# Band gap and metallicity of a carbon nanotube from a two-site chain

A nanotube with chiral indices $(n,m)$ is a graphene sheet closed along the vector $\mathbf C=n\mathbf a_1+m\mathbf a_2$. With one orbital per atom and hopping between nearest neighbours, two statements follow:

- the tube is metallic if and only if $n-m$ is a multiple of 3;
- otherwise its gap tends to $2\gamma_0a_{CC}/d$ at large diameter $d$, where $\gamma_0$ is the hopping and $a_{CC}$ the bond length.

For a zigzag tube $(n,0)$ both statements are contained in a chain with two sites per cell. The chain is solved here in closed form, evaluated for a $(19,0)$ tube in an aligned array, and compared with the result for general $(n,m)$.

## Premises and conventions

The orbitals are orthonormal and have energy zero. Each bond carries the matrix element $-\gamma_0$ with $\gamma_0>0$. All bonds keep the length and hopping of the flat sheet; this is the premise of zone folding. There is one electron per atom, and the tube is infinitely long. "Metallic" means that the filled and empty bands touch.

The lattice vectors have length $a=\sqrt3\,a_{CC}$ and enclose an angle of 60°, so $\mathbf a_1\cdot\mathbf a_2=a^2/2$. An atom A in cell $\mathbf R$ has its three neighbours B in the cells $\mathbf R$, $\mathbf R-\mathbf a_1$ and $\mathbf R-\mathbf a_2$. The diameter is defined by the rolled length,

$$
d=\frac{|\mathbf C|}{\pi}=\frac{\sqrt3\,a_{CC}}{\pi}\,N,\qquad N=\sqrt{n^2+nm+m^2}.
$$

Write $\alpha=\mathbf k\cdot\mathbf a_1$ and $\beta=\mathbf k\cdot\mathbf a_2$. For Bloch amplitudes proportional to $e^{i\mathbf k\cdot\mathbf R}$, the Schrödinger equation on the two sublattices is

$$
EA=-\gamma_0f^*B,\qquad EB=-\gamma_0fA,\qquad f=1+e^{i\alpha}+e^{i\beta}.
$$

Hence $E=\pm\gamma_0|f|$. The spectrum is symmetric about zero, and one electron per atom fills the lower half. The gap is therefore $2\gamma_0$ times the smallest $|f|$ on the allowed wave vectors. Closing the sheet requires $\mathbf k\cdot\mathbf C=2\pi q$, or

$$
n\alpha+m\beta=2\pi q,\qquad q\ \text{integer}.
$$

## The zigzag tube as a set of two-site chains

For $m=0$ the closing condition fixes $\alpha=2\pi q/n$ with $q=0,1,\dots,n-1$ and leaves $\beta$ free. Each $q$ is an independent channel. Let $j$ number the cells along $\mathbf a_2$. In channel $q$ the amplitudes obey

$$
EA_j=-\gamma_0\left[(1+e^{-i\alpha})B_j+B_{j-1}\right],
$$

$$
EB_j=-\gamma_0\left[(1+e^{i\alpha})A_j+A_{j+1}\right].
$$

Since $1+e^{-i\alpha}=2\cos(\alpha/2)\,e^{-i\alpha/2}$, the phases are removed by

$$
A_j=e^{ij\alpha/2}a_j,\qquad B_j=e^{i(j+1)\alpha/2}b_j .
$$

Substitution gives

$$
Ea_j=-u_qb_j-\gamma_0b_{j-1},\qquad Eb_j=-u_qa_j-\gamma_0a_{j+1},
$$

$$
u_q=2\gamma_0\cos\frac{\pi q}{n}.
$$

This is a chain with two sites per cell and alternating hoppings $u_q$ and $\gamma_0$. The hopping $\gamma_0$ belongs to a single bond. The hopping $u_q$ is the sum of two bonds, whose amplitudes interfere with the phase difference set by the circumference.

For a phase $\varphi$ per cell the chain Hamiltonian is the two-by-two matrix

$$
h_q(\varphi)=-\begin{pmatrix}0&u_q+\gamma_0e^{-i\varphi}\\u_q+\gamma_0e^{i\varphi}&0\end{pmatrix}.
$$

Its square is a multiple of the unit matrix, so

$$
E^2=u_q^2+\gamma_0^2+2u_q\gamma_0\cos\varphi .
$$

For $u_q>0$ the minimum lies at $\varphi=\pi$; for $u_q<0$ it lies at $\varphi=0$. In both cases the gap of channel $q$ is

$$
G_q=2\bigl|\,|u_q|-\gamma_0\bigr|=2\gamma_0\left|\,2\left|\cos\frac{\pi q}{n}\right|-1\right| .
$$

At $\varphi=\pi$ the matrix is $-(u_q-\gamma_0)\sigma_x$, where $\sigma_x$ is the Pauli matrix with unit off-diagonal elements. The band edges are thus the two combinations $(1,\pm1)/\sqrt2$ of one A and one B amplitude. Two basis functions suffice for the gap of a channel.

## Metallicity in the chain

A channel is gapless when its two hoppings have equal magnitude. This requires $|\cos(\pi q/n)|=1/2$, hence $q=n/3$ or $q=2n/3$ within the range of $q$. An integer $q$ of this kind exists if and only if $n$ is a multiple of 3. Since $m=0$, this is the rule for $n-m$.

The mechanism is visible in the hoppings. In a metallic zigzag tube two channels are uniform chains, with $|u_q|=\gamma_0$. In every other zigzag tube all channels have alternating hoppings of unequal magnitude, and each has a gap.

## The gap in closed form

Let $n\ge4$ not be a multiple of 3. Write

$$
n=3p+s,\qquad s=\pm1,\qquad \varepsilon=\frac{\pi}{3n}.
$$

Channels $q$ and $n-q$ have the same gap, so it suffices to take $0\le\pi q/n\le\pi/2$. There $2\cos(\pi q/n)-1$ decreases and crosses zero at $\pi/3$. The smallest gap belongs to one of the two grid points next to $\pi/3$:

$$
\frac{\pi p}{n}=\frac\pi3-s\varepsilon,\qquad
\frac{\pi(p+s)}{n}=\frac\pi3+2s\varepsilon .
$$

To decide between them, define

$$
F(z)=\cos\left(\frac\pi3-2z\right)+\cos\left(\frac\pi3+z\right).
$$

On $-\pi/12\le z\le\pi/6$ both arguments lie between 0 and $\pi/2$, and $F$ is strictly concave. Moreover $F(0)=F(\pi/6)=1$. Therefore $F>1$ for $0<z<\pi/6$ and $F<1$ for $-\pi/12\le z<0$.

For $s=-1$ the point $q=p$ has the smaller gap if $F(\varepsilon)>1$; for $s=+1$ it has the smaller gap if $F(-\varepsilon)<1$. Both conditions hold for $n\ge4$. The gap of the tube is consequently

$$
E_g=2\gamma_0\,s\left[2\cos\left(\frac\pi3-s\varepsilon\right)-1\right]
=2\gamma_0\left[\sqrt3\sin\varepsilon-s(1-\cos\varepsilon)\right].
$$

Half-angle formulas turn this into a single product:

$$
\boxed{E_g=8\gamma_0\sin\frac{\pi}{6n}\,\cos\left(\frac{\pi}{6n}+\frac{s\pi}{6}\right)}
$$

The bond length is absent: at fixed hopping, the zigzag gap depends on the integer $n$ alone. A length enters when $n$ is replaced by the diameter. For small $\varepsilon$,

$$
E_g=2\gamma_0\left[\sqrt3\,\varepsilon-\frac{s\varepsilon^2}{2}+O(\varepsilon^3)\right].
$$

With $d=\sqrt3\,na_{CC}/\pi$ one has $\sqrt3\,\varepsilon=a_{CC}/d$, so

$$
E_g=\frac{2\gamma_0a_{CC}}{d}\left[1-\frac{s\,a_{CC}}{6d}+O\left(\frac{a_{CC}^2}{d^2}\right)\right].
$$

The leading term is the general estimate. The next term depends on the remainder of $n$ on division by 3 and changes sign between the two semiconducting families.

## The (19,0) tube

Here $19=3\cdot6+1$, so $p=6$ and $s=+1$. Take an assumed hopping $\gamma_0=$ 2.7 eV and an assumed bond length $a_{CC}=$ 0.14 nm. All energies and diameters below are results of the model with these parameters.

The diameter is 1.47 nm. Channel $q=6$ has

$$
u_6=2\gamma_0\cos\frac{6\pi}{19},
$$

which equals 2.954 eV. Its difference from $\gamma_0$ is the half-gap, 0.254 eV. The gap is therefore

$$
E_g=8\gamma_0\sin\frac{\pi}{114}\cos\left(\frac{\pi}{114}+\frac\pi6\right),
$$

or 0.5070 eV. The estimate $2\gamma_0a_{CC}/d$ gives 0.5155 eV. The ratio of the closed form to the estimate is 0.9836; the two-term expansion predicts 0.9841.

Channel $q=13$ has the same gap as $q=6$, so the lowest conduction band is twofold degenerate apart from spin. The next pair, $q=7$ and $q=12$, has $|u_q|<\gamma_0$ and a gap of 1.062 eV. This is 2.09 times the first gap. The leading-order ratio is 2, because the two grid points lie at distances $\varepsilon$ and $2\varepsilon$ from $\pi/3$.

The same formulas give neighbouring and smaller zigzag tubes:

| Tube | $s$ | $d$ (nm) | Closed-form gap (eV) | $2\gamma_0a_{CC}/d$ (eV) | Ratio |
|---|---:|---:|---:|---:|---:|
| (5,0) | −1 | 0.386 | 2.063 | 1.959 | 1.053 |
| (7,0) | +1 | 0.540 | 1.334 | 1.399 | 0.9532 |
| (17,0) | −1 | 1.31 | 0.5860 | 0.5761 | 1.017 |
| (18,0) | — | 1.39 | 0 | — | — |
| (19,0) | +1 | 1.47 | 0.5070 | 0.5155 | 0.9836 |
| (20,0) | −1 | 1.54 | 0.4969 | 0.4897 | 1.015 |

The estimate has no entry for $(18,0)$, since it applies to tubes for which $n-m$ is not a multiple of 3. In the table the ratio lies above 1 for $s=-1$ and below 1 for $s=+1$, in accordance with the second term of the expansion.

The ratio of the closed-form gap to $2\gamma_0a_{CC}/d$ is plotted against $n$ for the semiconducting zigzag tubes (points), together with the two-term expansion (curves); it does not depend on $\gamma_0$ or $a_{CC}$. The two families approach 1 from opposite sides as $n$ grows. At the smallest $n$ the points of both families lie visibly below their curves, which shows the effect of the higher orders.

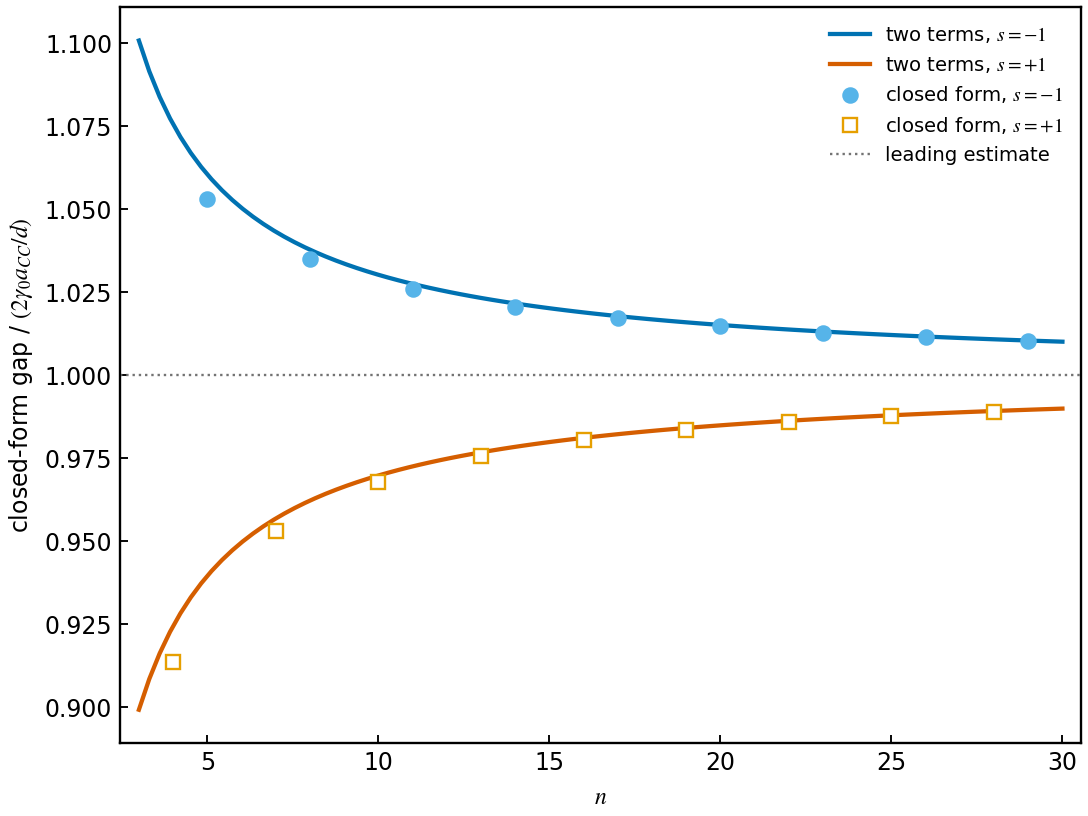

## Comparison with the general statement

**Metallicity.** A general tube is metallic if an allowed line $n\alpha+m\beta=2\pi q$ passes through a zero of $f$. The imaginary part of $f=0$ gives $\sin\beta=-\sin\alpha$, so $\beta=-\alpha$ or $\beta=\alpha+\pi$, up to multiples of $2\pi$. The second choice gives $f=1$. The first gives $1+2\cos\alpha=0$. The zeros are thus

$$
(\alpha,\beta)=\pm\left(\frac{2\pi}{3},-\frac{2\pi}{3}\right)
$$

modulo $2\pi$. Inserting either one in the closing condition gives $\pm(n-m)/3=q$, up to an integer. The condition can be met if and only if $n-m$ is a multiple of 3. The zigzag result is the case $m=0$. An armchair tube has $n=m$ and is metallic in this model.

**Gap.** Suppose that $n-m$ is not a multiple of 3. Near the first zero set $\alpha=2\pi/3+x$ and $\beta=-2\pi/3+y$. To second order,

$$
|f|^2=x^2-xy+y^2 .
$$

The closing condition becomes

$$
nx+my=c,\qquad c=2\pi\left(q-\frac{n-m}{3}\right).
$$

The smallest possible magnitude of $c$ is $2\pi/3$. The minimum on a line follows from the identity

$$
N^2(x^2-xy+y^2)=\frac34(nx+my)^2+\left[ny-mx+\frac{my-nx}{2}\right]^2 .
$$

The square bracket vanishes at $x=c(n+m/2)/N^2$, $y=c(m+n/2)/N^2$, a point on the line. To leading order, therefore,

$$
|f|_{\min}=\frac{\sqrt3}{2}\frac{|c|}{N}=\frac{\pi}{\sqrt3\,N}=\frac{a_{CC}}{d}.
$$

The other zero gives the same value by inversion of $\mathbf k$. Outside fixed neighbourhoods of the zeros, $|f|$ has a positive lower bound, whereas this minimum tends to zero as $N$ grows. The leading gap for large $N$ is thus

$$
E_g\simeq\frac{2\gamma_0a_{CC}}{d},
$$

independent of the direction in which the sheet is rolled. The chain reproduces this term and supplies all higher orders for the zigzag direction.

A chiral line tests the estimate away from that direction. For $(13,6)$, $n-m=7$, and the line nearest to the first zero has $q=2$ and $c=-2\pi/3$. Minimising the full $|f|$ near the zero on this line gives 0.1065, while $a_{CC}/d$ is 0.1078. Their ratio is 0.9880.

## The aligned array

Consider an array of parallel $(19,0)$ tubes. Without hopping between tubes, the Hamiltonian is block diagonal and its spectrum is the union of the tube spectra. The gap of the array then equals the gap of one tube. If a single $(18,0)$ tube is added, its gapless channels belong to the union, and the array has no gap.

Now let identical $(19,0)$ tubes be coupled by a perturbation $V$ with operator norm $w<E_g/2$. For finite tubes closed periodically along their axes, half of the uncoupled levels lie at or below $-E_g/2$ and half at or above $+E_g/2$. Weyl's inequality states that each ordered eigenvalue moves by at most $w$. Hence

$$
E_g^{\text{array}}\ge E_g-2w .
$$

The bound does not depend on the number or length of the tubes, so it also holds in the limit of long tubes.

Two tubes attain the bound. Couple each atom of one tube to the corresponding atom of the other with hopping $-w$. The symmetric and antisymmetric combinations of the tubes have energies shifted by $-w$ and $+w$, so at the band edge the four levels are

$$
E=\pm\frac{E_g}{2}\pm w,
$$

with independent signs. The two inner levels are separated by $E_g-2w$. For an assumed $w=$ 20 meV, the gap of the pair is 0.4670 eV.